# The Fang–Howard form factor of the Coulomb interaction

Two electrons confined to a mathematical plane in a medium of permittivity $\varepsilon$ interact, in wave-vector space, through $e^2/(2\varepsilon q)$. In an AlGaN/GaN channel the electrons are spread over a range of depths, and the average over those depths multiplies the interaction by a form factor $G(q)$. We derive $G(q)$ for the Fang–Howard wave function, fix the width of that wave function from the electron density, and evaluate the result for a wave-vector transfer equal to the diameter of the Fermi circle. At each prompt marked **Predict**, work out an answer before reading on.

## Premises and conventions

We use SI units. The electron charge is $-e$ with $e>0$. A position is written $(\boldsymbol\rho,z)$, where $\boldsymbol\rho$ lies in the plane of the interface. The model has six premises.

1. **Geometry.** The interface is the flat plane $z=0$, of large area $A$, with periodic boundary conditions in the plane. The AlGaN barrier fills $z<0$ and is treated as impenetrable. The GaN fills $z>0$.
2. **Band.** The electrons move in one parabolic, isotropic valley of effective mass $m$, with two spin states for each orbital state.
3. **Subband.** All electrons share one envelope function in $z$, taken to be the Fang–Howard function $\psi(z)=Cz\exp(-bz/2)$ for $z\ge0$ and zero for $z<0$. The parameter $b>0$ is an inverse length.
4. **Dielectric.** The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is a constant scalar with the same value on both sides of the interface. The interaction is electrostatic.
5. **Fixed charge.** The fixed charges, including the polarisation charge of the interface, are uniform in the plane and lie at $z\le0$. Their total per unit area is $+en_s$, where $n_s$ is the electron sheet density, so that the structure is neutral.
6. **Ground state.** The temperature is zero, and $b$ takes the value that minimises the total energy in the Hartree approximation.

The Fourier transform in the plane and its inverse are

$$f_q=\int d^2\rho\,f(\boldsymbol\rho)\exp(-i\mathbf q\cdot\boldsymbol\rho),\qquad f(\boldsymbol\rho)=\int\frac{d^2q}{(2\pi)^2}\,f_q\exp(i\mathbf q\cdot\boldsymbol\rho),$$

with $q=|\mathbf q|$. The transform of an energy therefore has the dimension of energy times area. The interaction to be calculated is the bare one: it contains the permittivity of the host, and screening by the electron gas itself is not part of its definition.

We shall repeatedly use Euler's integral, valid for $a>0$ and $n=0,1,2,\dots$:

$$\int_0^\infty z^n\exp(-az)\,dz=\frac{n!}{a^{n+1}}.\tag{1}$$

## Step 1. Normalise the envelope

The factor $z$ in $\psi$ makes the function vanish at the impenetrable barrier, and the exponential makes it normalisable.

> **Predict.** How must $C$ depend on $b$? Will the mean depth of an electron be smaller or larger than its most probable depth?

The integral of $\psi^2$ must equal one. Equation (1) with $n=2$ and $a=b$ gives

$$1=C^2\int_0^\infty z^2\exp(-bz)\,dz=\frac{2C^2}{b^3},$$

so $C^2=b^3/2$. The probability density of the depth is

$$w(z)=\psi(z)^2=\frac{b^3}{2}\,z^2\exp(-bz),\qquad z\ge0.\tag{2}$$

Its derivative is proportional to $z(2-bz)\exp(-bz)$, so its maximum lies at $z=2/b$. Equation (1) with $n=3$ and $n=4$ gives the first two moments, and from them the standard deviation $\Delta z$:

$$\langle z\rangle=\frac3b,\qquad\langle z^2\rangle=\frac{12}{b^2},\qquad\Delta z=\sqrt{\langle z^2\rangle-\langle z\rangle^2}=\frac{\sqrt3}{b}.\tag{3}$$

The mean depth exceeds the most probable depth. All three lengths scale as $1/b$, so a large $b$ means a thin layer close to the interface.

## Step 2. Transform Coulomb's law in the plane

Take two electrons separated by $\boldsymbol\rho$ in the plane and by $\zeta=z_1-z_2$ in depth. By premise 4 the dielectric is homogeneous, so the interface produces no image charge and the interaction energy is

$$v(\boldsymbol\rho,\zeta)=\frac{e^2}{4\pi\varepsilon\sqrt{\rho^2+\zeta^2}}.$$

This is the solution of Poisson's equation for a point source,

$$\left(\nabla_\rho^2+\frac{\partial^2}{\partial\zeta^2}\right)v=-\frac{e^2}{\varepsilon}\,\delta(\boldsymbol\rho)\,\delta(\zeta),$$

that vanishes at infinity.

> **Predict.** One Fourier component of $v$ varies in the plane as $\exp(i\mathbf q\cdot\boldsymbol\rho)$. Away from the source it must satisfy Laplace's equation. How does it vary with $\zeta$?

The transform replaces $\nabla_\rho^2$ by $-q^2$ and $\delta(\boldsymbol\rho)$ by one, which leaves an ordinary differential equation:

$$\frac{d^2v_q}{d\zeta^2}-q^2v_q=-\frac{e^2}{\varepsilon}\,\delta(\zeta).\tag{4}$$

For $\zeta\ne0$ and $q>0$ the solutions are $\exp(q\zeta)$ and $\exp(-q\zeta)$. On each side we keep the one that decays. The function must be continuous at $\zeta=0$, since a jump would put the derivative of a delta function on the left of (4). Hence $v_q=K\exp(-q|\zeta|)$ with a single constant $K$.

To find $K$, integrate (4) over a vanishing interval around $\zeta=0$. The term $q^2v_q$ is bounded and contributes nothing in the limit. The second derivative contributes the jump in slope, from $+qK$ on the left to $-qK$ on the right. Thus $-2qK=-e^2/\varepsilon$, and

$$v_q(\zeta)=\frac{e^2}{2\varepsilon q}\exp(-q|\zeta|).\tag{5}$$

Setting $\zeta=0$ gives the interaction of two electrons in the same plane,

$$V_{\rm 2D}(q)=\frac{e^2}{2\varepsilon q}.\tag{6}$$

Equation (5) says that a component with wave number $q$ decays over a distance $1/q$ perpendicular to the plane. The effect of thickness is therefore decided by how the depth separations of the electrons compare with $1/q$.

## Step 3. Take the matrix element within the subband

By premises 1 to 3, the normalised orbital states are plane waves multiplied by the common envelope:

$$\Psi_{\mathbf k}(\boldsymbol\rho,z)=\frac{1}{\sqrt A}\exp(i\mathbf k\cdot\boldsymbol\rho)\,\psi(z).$$

Let electron 1 pass from $\mathbf k_1$ to $\mathbf k_1'$ and electron 2 from $\mathbf k_2$ to $\mathbf k_2'$. The interaction does not act on spin, so each electron keeps its spin, and we need the orbital matrix element between product states:

$$M=\int d^3r_1\int d^3r_2\;\Psi^*_{\mathbf k_1'}(\mathbf r_1)\Psi^*_{\mathbf k_2'}(\mathbf r_2)\,v(\mathbf r_1-\mathbf r_2)\,\Psi_{\mathbf k_1}(\mathbf r_1)\Psi_{\mathbf k_2}(\mathbf r_2).$$

> **Predict.** Four of the six integrations run over the plane. Two of them will give a conservation law. What will the other two give, and what weight is left for the depths?

Each electron contributes its envelope twice, which gives the weight $w(z_1)w(z_2)$. The four plane waves contribute a factor $1/A^2$ and a phase. Define $\mathbf q=\mathbf k_1'-\mathbf k_1$ and substitute $\boldsymbol\rho_1=\boldsymbol\rho_2+\boldsymbol\rho$. The phase factor becomes

$$\exp(-i\mathbf q\cdot\boldsymbol\rho)\,\exp\!\left[-i(\mathbf k_1'+\mathbf k_2'-\mathbf k_1-\mathbf k_2)\cdot\boldsymbol\rho_2\right].$$

The interaction does not depend on $\boldsymbol\rho_2$. The integral over $\boldsymbol\rho_2$ therefore equals $A$ when the total wave vector is conserved and zero otherwise. For large $A$, the integral over $\boldsymbol\rho$ is the Fourier transform (5). For $q>0$ we obtain

$$M=\frac{V(q)}{A}\,\delta_{\mathbf k_1'+\mathbf k_2',\,\mathbf k_1+\mathbf k_2},\qquad V(q)=\frac{e^2}{2\varepsilon q}\,G(q),\tag{7}$$

where the form factor is defined by

$$G(q)=\int_0^\infty dz_1\int_0^\infty dz_2\;w(z_1)\,w(z_2)\exp(-q|z_1-z_2|).\tag{8}$$

In words, $G$ is the average of $\exp(-q|z_1-z_2|)$ over two depths drawn independently from the density $w$.

## Step 4. Read off the general properties

> **Predict.** Without evaluating (8), find $G(0)$. Does $G$ rise or fall with $q$? Can it depend on $q$ and $b$ separately?

At $q=0$ the exponential equals one, and (8) is the product of two normalisation integrals. Hence $G(0)=1$.

The weight $w(z_1)w(z_2)$ is non-negative, and for $z_1\ne z_2$ the exponential is positive and decreases with $q$. Hence $G$ decreases strictly, and $0<G(q)<1$ for $q>0$. Finite thickness weakens the interaction at every non-zero wave number without changing its sign.

Finally, substitute $t_1=bz_1$ and $t_2=bz_2$. Each factor $w(z)\,dz$ becomes $\tfrac12t^2\exp(-t)\,dt$, which is free of $b$, and the exponent becomes $-(q/b)|t_1-t_2|$. The form factor is thus a function of the single dimensionless variable

$$x=\frac qb.$$

The closed form must have all three of these properties.

## Step 5. Find the distribution of depth separations

The absolute value in (8) prevents the double integral from splitting into a product.

> **Predict.** Which change of variables removes the absolute value and confines all the dependence on $q$ to one integration?

Use the separation $u=|z_1-z_2|$ as one variable and the smaller of the two depths, $z$, as the other. The integrand of (8) is unchanged when $z_1$ and $z_2$ are exchanged, so the regions $z_2>z_1$ and $z_1>z_2$ contribute equally. In the first region put $z_1=z$ and $z_2=z+u$. The Jacobian is one, and $z$ and $u$ run independently from zero to infinity. Doubling this contribution gives

$$G(q)=\int_0^\infty P(u)\exp(-qu)\,du,\qquad P(u)=2\int_0^\infty w(z)\,w(z+u)\,dz.\tag{9}$$

Here $P(u)$ is the probability density of the depth separation, and $G$ is its Laplace transform. Inserting (2) gives

$$P(u)=\frac{b^6}{2}\exp(-bu)\int_0^\infty z^2(z+u)^2\exp(-2bz)\,dz.$$

Expand $z^2(z+u)^2=z^4+2uz^3+u^2z^2$ and apply (1) with $a=2b$ to each term. The integral is

$$\frac{4!}{(2b)^5}+2u\,\frac{3!}{(2b)^4}+u^2\,\frac{2!}{(2b)^3}=\frac{3}{4b^5}+\frac{3u}{4b^4}+\frac{u^2}{4b^3}.$$

Multiplication by the prefactor yields

$$P(u)=\frac b8\left(3+3bu+b^2u^2\right)\exp(-bu).\tag{10}$$

> **Predict.** What must the integral of $P$ be? What must $\langle u^2\rangle$ be, given the standard deviation in (3)?

A probability density must integrate to one. For two independent depths with the same distribution, the mean of $(z_1-z_2)^2$ is twice the variance, which by (3) is $6/b^2$. Applying (1) term by term to (10) confirms both statements and also gives the mean separation:

$$\int_0^\infty P\,du=\frac{3+3+2}{8}=1,\qquad\langle u^2\rangle=\frac{6+18+24}{8b^2}=\frac{6}{b^2},$$

$$\langle u\rangle=\frac{3+6+6}{8b}=\frac{15}{8b}.\tag{11}$$

## Step 6. Carry out the last integral

> **Predict.** The density (10) is a quadratic polynomial times $\exp(-bu)$. Which powers of $b+q$ will appear in its Laplace transform?

The two exponentials in (9) combine into $\exp[-(b+q)u]$. By (1) with $a=b+q$, the terms in $u^0$, $u^1$ and $u^2$ produce the first, second and third inverse powers of $b+q$:

$$G(q)=\frac b8\left[\frac{3}{b+q}+\frac{3b}{(b+q)^2}+\frac{2b^2}{(b+q)^3}\right].\tag{12}$$

Over the common denominator $(b+q)^3$, the numerator of the bracket is

$$3(b+q)^2+3b(b+q)+2b^2=(3+3+2)b^2+(6+3)bq+3q^2.$$

Collecting the terms gives the **Fang–Howard form factor**:

$$\boxed{V(q)=\frac{e^2}{2\varepsilon q}\,G(q),\qquad G(q)=\frac{b\left(8b^2+9bq+3q^2\right)}{8(b+q)^3}}\tag{13}$$

Dividing numerator and denominator by $b^3$ puts it in dimensionless form:

$$G=\frac{8+9x+3x^2}{8(1+x)^3}.\tag{14}$$

The properties found in Step 4 are all present. Equation (14) depends on $q$ and $b$ through $x$ and equals one at $x=0$. Each term of (12) is positive and decreases with $q$. At $q=b$ the form factor is $20/64=5/16$.

## Step 7. Limits and bounds

### Long wavelengths

> **Predict.** Is the first correction to $G=1$ linear or quadratic in $q$? Which length sets its coefficient?

In (14), use $(1+x)^{-3}=1-3x+6x^2+O(x^3)$. Multiplying by $8+9x+3x^2$ gives $8-15x+24x^2+O(x^3)$, so

$$G=1-\frac{15}{8}x+3x^2+O(x^3).\tag{15}$$

By (11) and the value of $\langle u^2\rangle$, this is $1-q\langle u\rangle+\tfrac12q^2\langle u^2\rangle+\dots$, which also follows from expanding the exponential in (9). The first correction is linear in $q$, and its coefficient is minus the mean separation. The signed difference $z_1-z_2$ averages to zero, but the interaction contains its absolute value, which does not.

The factor $1/q$ in (13) turns this linear term into a constant:

$$V(q)=\frac{e^2}{2\varepsilon q}-\frac{e^2}{2\varepsilon}\langle u\rangle+O(q).\tag{16}$$

Thickness leaves the leading divergence at small $q$ unchanged and subtracts $15e^2/(16\varepsilon b)$. Letting $b\to\infty$ at fixed $q$ sends $x$ to zero and recovers the planar interaction (6).

### Short wavelengths

> **Predict.** For $q\gg b$, the decay length $1/q$ is much shorter than the thickness of the layer. Does $V$ still fall as $1/q$?

The highest powers in (14) give $xG\to3/8$ as $x\to\infty$. Therefore

$$G\simeq\frac{3b}{8q},\qquad V(q)\simeq\frac{e^2}{\varepsilon q^2}\,\frac{3b}{16}\qquad(q\gg b).\tag{17}$$

The interaction now falls as $1/q^2$. To see the origin of the coefficient, note that $\exp(-q|z_1-z_2|)$, as a function of $z_2$, is a peak of area $2/q$. When the peak is narrow on the scale of $w$, it acts in (8) as $(2/q)\,\delta(z_1-z_2)$, so that $G\simeq(2/q)\int w^2dz$. Equations (9) and (10) at $u=0$ give $\int w^2dz=P(0)/2=3b/16$, in agreement with (17).

### Bounds for every wave number

> **Predict.** Does the asymptote $3b/(8q)$ lie above or below the full form factor?

Differentiating (10) gives

$$\frac{dP}{du}=-\frac{b^3u}{8}\,(1+bu)\exp(-bu),$$

which is negative for $u>0$. Hence $P(u)<P(0)=3b/8$ there, and replacing $P(u)$ by $P(0)$ in (9) shows that the asymptote lies above $G$.

A lower bound follows from Jensen's inequality, which states that the mean of a convex function is at least the function of the mean. Since $\exp(-qu)$ is strictly convex in $u$ and $u$ has non-zero variance, $G>\exp(-q\langle u\rangle)$. Together, for $x>0$,

$$\exp\!\left(-\frac{15x}{8}\right)<G<\frac{3}{8x}.\tag{18}$$

## Step 8. Fix the width from the density

So far $b$ has been a free parameter. Premises 5 and 6 determine it. At fixed $n_s$, the kinetic energy of motion in the plane does not depend on $b$, so we need the kinetic energy of confinement and the electrostatic energy.

> **Predict.** With which power of $b$ does each of these two energies scale? Which one favours a thin layer?

**Kinetic energy.** The derivative of the envelope is $\psi'=C(1-bz/2)\exp(-bz/2)$. Because $\psi$ vanishes at $z=0$ and at infinity, integration by parts gives the kinetic energy per electron as

$$T=\frac{\hbar^2}{2m}\int_0^\infty\psi'^2\,dz=\frac{\hbar^2}{2m}\,\frac{b^3}{2}\left(\frac1b-\frac1b+\frac{1}{2b}\right)=\frac{\hbar^2b^2}{8m}.\tag{19}$$

It grows as $b^2$ and favours a thick layer.

**Electrostatic energy.** By Gauss's law, a uniform sheet of charge density $\sigma$ at $z'$ produces the potential $-\sigma|z-z'|/(2\varepsilon)$, up to a constant. Its field on either side is independent of distance. For electrons at $z>0$, we may therefore move all the fixed charge of premise 5 to $z=0$, at the cost of an energy that does not depend on $b$.

An electron at depth $z$ has the energy $e^2n_sz/(2\varepsilon)$ in the field of that positive sheet. A slice $dz'$ of the electron gas carries the charge density $-en_sw(z')\,dz'$ and adds the energy $-e^2n_sw(z')|z-z'|\,dz'/(2\varepsilon)$. Averaging the first expression over $z$ produces $\langle z\rangle$, and averaging the second over $z$ and $z'$ produces $\langle u\rangle$.

> **Predict.** Do these two averages enter the total energy per electron with the same weight?

They do not. Summing the second term over all electrons counts every pair twice, so it carries a factor $1/2$. With (3) and (11), the electrostatic energy per electron is

$$U=\frac{e^2n_s}{2\varepsilon}\left(\langle z\rangle-\frac12\langle u\rangle\right)=\frac{e^2n_s}{2\varepsilon b}\left(3-\frac{15}{16}\right)=\frac{33\,e^2n_s}{32\,\varepsilon b}.\tag{20}$$

It scales as $1/b$ and favours a thin layer. Its electron–electron part is $n_s/2$ times the constant term in (16), so the initial slope of the form factor also fixes the Hartree energy.

**Minimum.** The sum $T+U$ is stationary when

$$\frac{d(T+U)}{db}=\frac{\hbar^2b}{4m}-\frac{33\,e^2n_s}{32\,\varepsilon b^2}=0.$$

Both $T$ and $U$ have positive second derivatives for $b>0$, so this point is the minimum. Solving for $b$ gives

$$b^3=\frac{33\,me^2n_s}{8\,\varepsilon\hbar^2}=\frac{33\pi n_s}{2a^*},\qquad a^*=\frac{4\pi\varepsilon\hbar^2}{me^2},\tag{21}$$

where $a^*$ is the effective Bohr radius. The thickness of the layer is proportional to $n_s^{-1/3}$.

## Step 9. Evaluate the argument at the Fermi diameter

At zero temperature the occupied states fill a disc of radius $k_F$. Each wave vector takes up an area $(2\pi)^2/A$ of the plane of wave vectors and holds two electrons, so

$$n_s=\frac{2\pi k_F^2}{(2\pi)^2},\qquad k_F=\sqrt{2\pi n_s}.\tag{22}$$

An electron deflected through an angle $\theta$ between two states on the Fermi circle changes its wave vector by $q=2k_F\sin(\theta/2)$. The largest such transfer is $q=2k_F$, which reverses the direction of motion.

> **Predict.** Raising the density makes the layer thinner. Does $G(2k_F)$ then move towards one?

The form factor depends on the ratio $2k_F/b$, and both of its members grow with density. From (22), $(2k_F)^3=16\pi n_sk_F$. Dividing by (21) gives

$$x_F^3=\left(\frac{2k_F}{b}\right)^3=\frac{32}{33}\,k_Fa^*.\tag{23}$$

Thus $x_F$ is proportional to $n_s^{1/6}$. Since $G$ decreases with $x$, the form factor at $2k_F$ falls as the density rises in this model. The decay length $1/(2k_F)$ shrinks as $n_s^{-1/2}$, faster than the thickness does.

## Range of validity

The form factor (13), its limits (15) to (17) and its bounds (18) rest on premises 1 to 4: a flat impenetrable barrier, plane-wave motion along it, one subband with the Fang–Howard envelope, and one constant scalar permittivity on both sides. They hold for any $b>0$, however it is chosen. Equations (21) to (23) use premises 5 and 6 as well: neutrality with no fixed charge at $z>0$, zero temperature, and minimisation of the Hartree energy.

## Numerical illustration: an AlGaN/GaN channel

Take a channel with $n_s$ = 1.0 × 10¹² cm$^{-2}$ and the transfer $q=2k_F$. For $\varepsilon_r$ we use 10.4, the static dielectric constant of wurtzite GaN parallel to the $c$ axis at room temperature (compiled value, Ioffe Institute). Under premise 4 the model assigns this value to all directions and to the barrier, and it keeps the value at zero temperature. The effective mass is an assumed parameter, $m$ = 0.2 $m_e$, where $m_e$ is the free-electron mass. The results below are those of this model.

| Quantity | Equation | Value |
|---|---|---|
| Effective Bohr radius $a^*$ | (21) | 2.75 nm |
| Envelope parameter $b$ | (21) | 0.573 nm$^{-1}$ |
| Mean depth $\langle z\rangle$ | (3) | 5.23 nm |
| Standard deviation $\Delta z$ | (3) | 3.02 nm |
| Mean separation $\langle u\rangle$ | (11) | 3.27 nm |
| Fermi wave number $k_F$ | (22) | 0.251 nm$^{-1}$ |
| Transfer $q=2k_F$ | (22) | 0.501 nm$^{-1}$ |
| Decay length $1/q$ | (5) | 1.99 nm |
| Ratio $x_F=2k_F/b$ | (23) | 0.875 |

> **Predict.** Compare the mean separation with the decay length. Can the linear term of (15) serve as an estimate? Between which values must $G$ lie?

The mean separation exceeds the decay length: $q\langle u\rangle$ = 1.64. Cutting (15) off after its linear term would give a negative number, whereas $G$ is positive, so that estimate cannot be used. The bounds (18) place $G$ between 0.194 and 0.429. Because $x_F<1$ and $G$ is decreasing, $G$ must also exceed its value $5/16$ at $x=1$.

The ratio $x=q/b$ is varied in the figure, which shows the form factor (14) between its two bounds (18) on logarithmic axes. The form factor follows the lower bound at small $x$ and approaches the upper bound, its short-wavelength asymptote, at large $x$. The vertical line marks $x_F$ = 0.875 for the channel with $n_s$ = 1.0 × 10¹² cm$^{-2}$, which lies in the crossover, where neither bound is accurate and the full expression is needed.

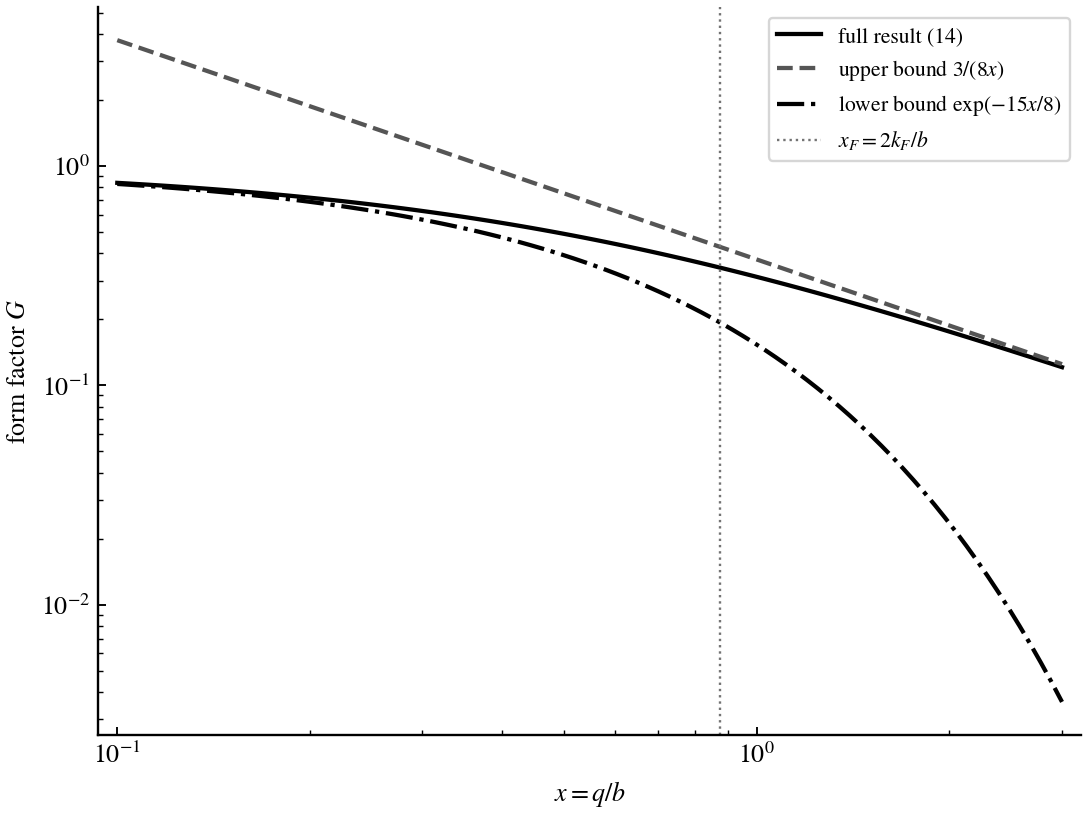

In (14), the numerator $8+9x_F+3x_F^2$ equals 18.17 and the denominator $8(1+x_F)^3$ equals 52.70. Their ratio is

**$G(2k_F)$ = 0.345.**

The planar interaction (6) at this transfer is $V_{\rm 2D}(2k_F)$ = 1.74 eV nm$^2$. Multiplication by the form factor gives $V(2k_F)$ = 0.598 eV nm$^2$. In the model channel, finite thickness reduces the bare Coulomb matrix element for reversal of an electron on the Fermi circle to about one third of its value for a sheet of zero thickness.